\section*{Standard addition of SPS: the noisy slope in the denominator}

\subsection*{Data and conventions}

The accelerator SPS, bis(3-sulfopropyl) disulfide, is determined in a damascene copper bath by stripping analysis. A bath sample is diluted 10-fold into an accelerator-free electrolyte in the cell. One reading is taken before any addition and one after each of three additions, so $N=4$. Here $x$ is the added SPS concentration in the cell and $y$ is the stripping charge after subtraction of the blank. The readings are exercise data.

\begin{center}
\begin{tabular}{lcccc}
$x$ (g\,m$^{-3}$) & 0 & 1.0 & 2.0 & 3.0 \\
$y$ (mC) & 2.05 & 2.93 & 4.08 & 4.94
\end{tabular}
\end{center}

The premises are a linear response $y=\beta(c+x)$ with $\beta>0$, exactly known $x$ and blank, constant cell volume, and independent Gaussian scatter of $y$ with one standard deviation $\sigma$. The unknown is the cell concentration $c$. Unweighted least squares gives the intercept $a$, the slope $b$ and the residual scatter $s$:
\begin{equation}
b=\frac{\sum_i (x_i-\bar x)\,y_i}{S_{xx}},\qquad a=\bar y-b\bar x,\qquad s^2=\frac{\sum_i (y_i-a-bx_i)^2}{N-2},
\end{equation}
with $S_{xx}=\sum_i(x_i-\bar x)^2$. The estimate and its usual standard error are
\begin{equation}
\hat c=\frac ab=\frac{\bar y}{b}-\bar x,\qquad
\mathrm{SE}=\frac sb\sqrt{\frac1N+\frac{\bar y^2}{b^2S_{xx}}}.
\label{se}
\end{equation}

The assumption under examination is that the error of $\hat c$ is linear in the scatter. The questions are where it enters, what the first correction is without it, and how large that correction is for these data at 95\,\% confidence.

\subsection*{(a) Where the assumption enters [5 marks]}

Write $\bar y=\beta u+e$ and $b=\beta+d$, where $u=c+\bar x$ and $e$, $d$ are the errors of the mean reading and of the slope. Subtracting $c=u-\bar x$ from $\hat c$ gives, without approximation,
\begin{equation}
\hat c-c=\frac{\beta u+e}{\beta+d}-u=\frac{e-u\,d}{\beta+d}.
\label{dev}
\end{equation}
The numerator is a weighted sum of the errors of the single readings, with weights $1/N-u(x_i-\bar x)/S_{xx}$. Since $\sum_i(x_i-\bar x)=0$, the cross terms vanish when the weights are squared and summed:
\begin{equation}
\mathrm{Var}(e-u\,d)=\sigma^2\left(\frac1N+\frac{u^2}{S_{xx}}\right).
\label{var}
\end{equation}

The assumption enters at the denominator of (\ref{dev}). Replacing $\beta+d$ by $\beta$ makes $\hat c-c$ linear in the errors, and its variance is then (\ref{var}) divided by $\beta^2$. Putting the fitted values $s$, $b$ and
\begin{equation}
\hat u=\frac{\bar y}{b}=\hat c+\bar x
\end{equation}
in place of $\sigma$, $\beta$ and $u$ yields the standard error in (\ref{se}). The corresponding confidence interval is
\begin{equation}
\hat c\pm h_0,\qquad h_0=t\,\mathrm{SE},
\label{ord}
\end{equation}
where $t$ is the two-sided Student factor for $N-2$ degrees of freedom. This interval is symmetric about $\hat c$.

\subsection*{(b) The interval without the assumption [6 marks]}

Multiply (\ref{dev}) by $b=\beta+d$. The random denominator disappears:
\begin{equation}
b(\hat u-u)=e-u\,d .
\end{equation}
The right side is Gaussian with mean zero and variance (\ref{var}). For Gaussian scatter, $s^2$ is independent of $\bar y$ and $b$, so
\begin{equation}
T=\frac{b(\hat u-u)}{s\sqrt{1/N+u^2/S_{xx}}}
\label{pivot}
\end{equation}
follows Student's distribution with $N-2$ degrees of freedom. This is Fieller's construction. The true $u$ remains inside the square root, where the usual formula has $\hat u$.

The confidence set contains every $u$ with $T^2\le t^2$. Define
\begin{equation}
g=\frac{t^2s^2}{b^2S_{xx}},\qquad q=\frac{t^2s^2}{Nb^2},\qquad h_0^2=q+g\hat u^2 .
\end{equation}
The last relation restates (\ref{ord}). The condition becomes
\begin{equation}
(u-\hat u)^2\le q+g u^2
\quad\Longleftrightarrow\quad
(1-g)u^2-2\hat u\,u+\hat u^2-q\le0 .
\end{equation}
For $g<1$ the parabola opens upward, and the set is the interval between its two roots. Subtracting $\bar x$ from the roots gives the limits for $c$:
\begin{equation}
c_\pm=\hat c+\frac{g\,\hat u}{1-g}\pm\frac{\sqrt{h_0^2-g\,q}}{1-g}.
\label{fieller}
\end{equation}

\subsection*{(c) The first correction [4 marks]}

Count orders in the scatter $s$ at fixed $t$. The half-width $h_0$ is of first order, while $g$ and $q$ are of second order. Expanding (\ref{fieller}) gives
\begin{equation}
c_\pm=\hat c\pm h_0+g\,\hat u\pm h_0\,g\left(1-\frac{q}{2h_0^2}\right)+O(s^4).
\label{series}
\end{equation}
The first correction is therefore a common shift of both limits,
\begin{equation}
\boxed{\;\delta=g\,\hat u=\frac{t^2s^2\,\bar y}{b^3S_{xx}}\;}
\label{delta}
\end{equation}
It is positive for $\bar y>0$ and $b>0$. The change of width comes one order later. The point estimate stays at $a/b$, because $T=0$ there; what moves is the interval around it.

Compared with the usual half-width, the shift is
\begin{equation}
\frac{\delta}{h_0}=\frac{\sqrt g}{\sqrt{1+S_{xx}/(N\hat u^2)}}<\sqrt g .
\label{ratio}
\end{equation}
The shift thus depends on $t\,s/(b\sqrt{S_{xx}})=\sqrt g$, which is $t$ times the relative standard error of the slope.

\subsection*{(d) Size for the three additions [7 marks]}

\textbf{Fit.} The data give $\bar x=1.50$ g\,m$^{-3}$, $\bar y=3.50$ mC and $S_{xx}=5$ g$^2$\,m$^{-6}$. The fitted parameters are $a=2.03$ mC, $b=0.982$ mC\,m$^3$\,g$^{-1}$ and $s=0.0888$ mC. Hence
\begin{equation}
\hat c=2.06\ \mathrm{g\,m^{-3}},\qquad \mathrm{SE}=0.151\ \mathrm{g\,m^{-3}} .
\end{equation}

\textbf{Student factor.} Four points and two fitted parameters leave two degrees of freedom. The density is then $(2+z^2)^{-3/2}$, and the two-sided confidence $P$ satisfies
\begin{equation}
P=\int_{-t}^{t}\frac{dz}{(2+z^2)^{3/2}}=\frac{t}{\sqrt{2+t^2}}
\quad\Longrightarrow\quad
t=P\sqrt{\frac{2}{1-P^2}}=4.30 .
\label{student}
\end{equation}

\textbf{Correction.} The expansion parameter is $g=0.0303$, which meets the condition $g<1$. The usual half-width and the shift are
\begin{equation}
h_0=0.650\ \mathrm{g\,m^{-3}},\qquad
\delta=0.108\ \mathrm{g\,m^{-3}} .
\end{equation}
The shift is 16.6\,\% of the half-width and 5.23\,\% of the estimate. The third-order term in (\ref{series}) widens the interval by 0.0188 g\,m$^{-3}$ on each side, which is less than the shift.

\begin{center}
\begin{tabular}{lcc}
Interval for $c$ (g\,m$^{-3}$) & lower limit & upper limit \\
usual, (\ref{ord}) & 1.41 & 2.71 \\
with first correction $\delta$ & 1.52 & 2.82 \\
full result, (\ref{fieller}) & 1.51 & 2.85
\end{tabular}
\end{center}

Multiplication by the dilution factor converts these values to the bath. The estimate is 20.6 g\,m$^{-3}$ of SPS, and the full interval runs from 15.1 to 28.5 g\,m$^{-3}$.

\textbf{Meaning of the shift.} Insert the usual limits into (\ref{pivot}). If the true concentration were at the usual upper limit, $T$ would be $-3.69$, and (\ref{student}) gives a probability of 3.32\,\% for a value at least as low. At the usual lower limit $T$ would be 5.15, with a probability of 1.79\,\% for a value at least as high. The intended probability is 2.50\,\% at each end. The usual interval therefore stops too early on the high side and extends too far on the low side.

The expansion of the full limits (\ref{fieller}) into the series (\ref{series}) is plotted against the Student factor $t$, with the readings held fixed, so that $b=0.982$ mC\,m$^3$\,g$^{-1}$ and $s=0.0888$ mC; the vertical line marks $t=4.30$, for 95\,\% confidence. The usual limits are straight lines in $t$, while both full limits bend upward from them. The common shift $\delta$ accounts for most of this bending at the marked $t$, and at larger $t$ the full interval becomes visibly wider than the shifted one.

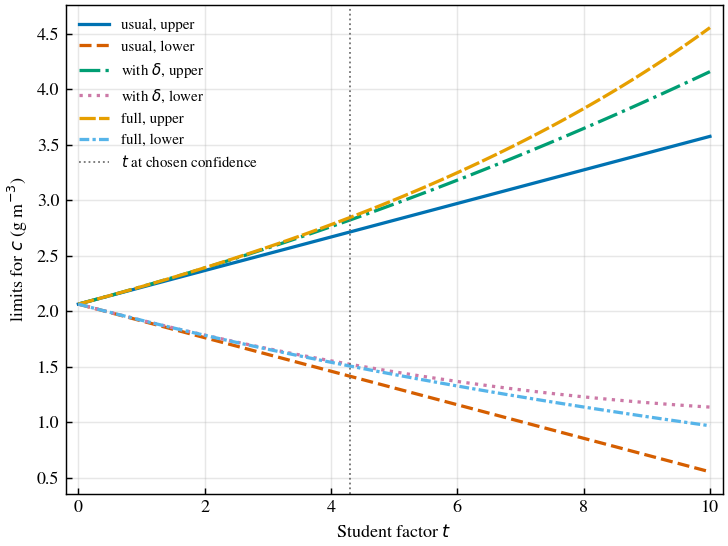

\subsection*{(e) Effect of larger additions [3 marks]}

Let every addition be doubled, with $c$, $b$, $s$ and $N$ assumed unchanged and the response still linear. Then $\bar x$ doubles and $S_{xx}$ becomes four times as large. The quantity $q$ stays the same, $g$ falls to one quarter, and $\hat u$ becomes $\hat c+2\bar x$, with $\bar x$ the original mean. The new shift and half-width are
\begin{equation}
\delta'=\frac g4(\hat c+2\bar x)=0.0384\ \mathrm{g\,m^{-3}},\qquad
h_0'=\sqrt{q+\frac g4(\hat c+2\bar x)^2}=0.482\ \mathrm{g\,m^{-3}} .
\end{equation}
The shift is now 7.96\,\% of the half-width, compared with 16.6\,\% before. Under these premises, wider additions reduce both the usual error and the relative size of its first correction.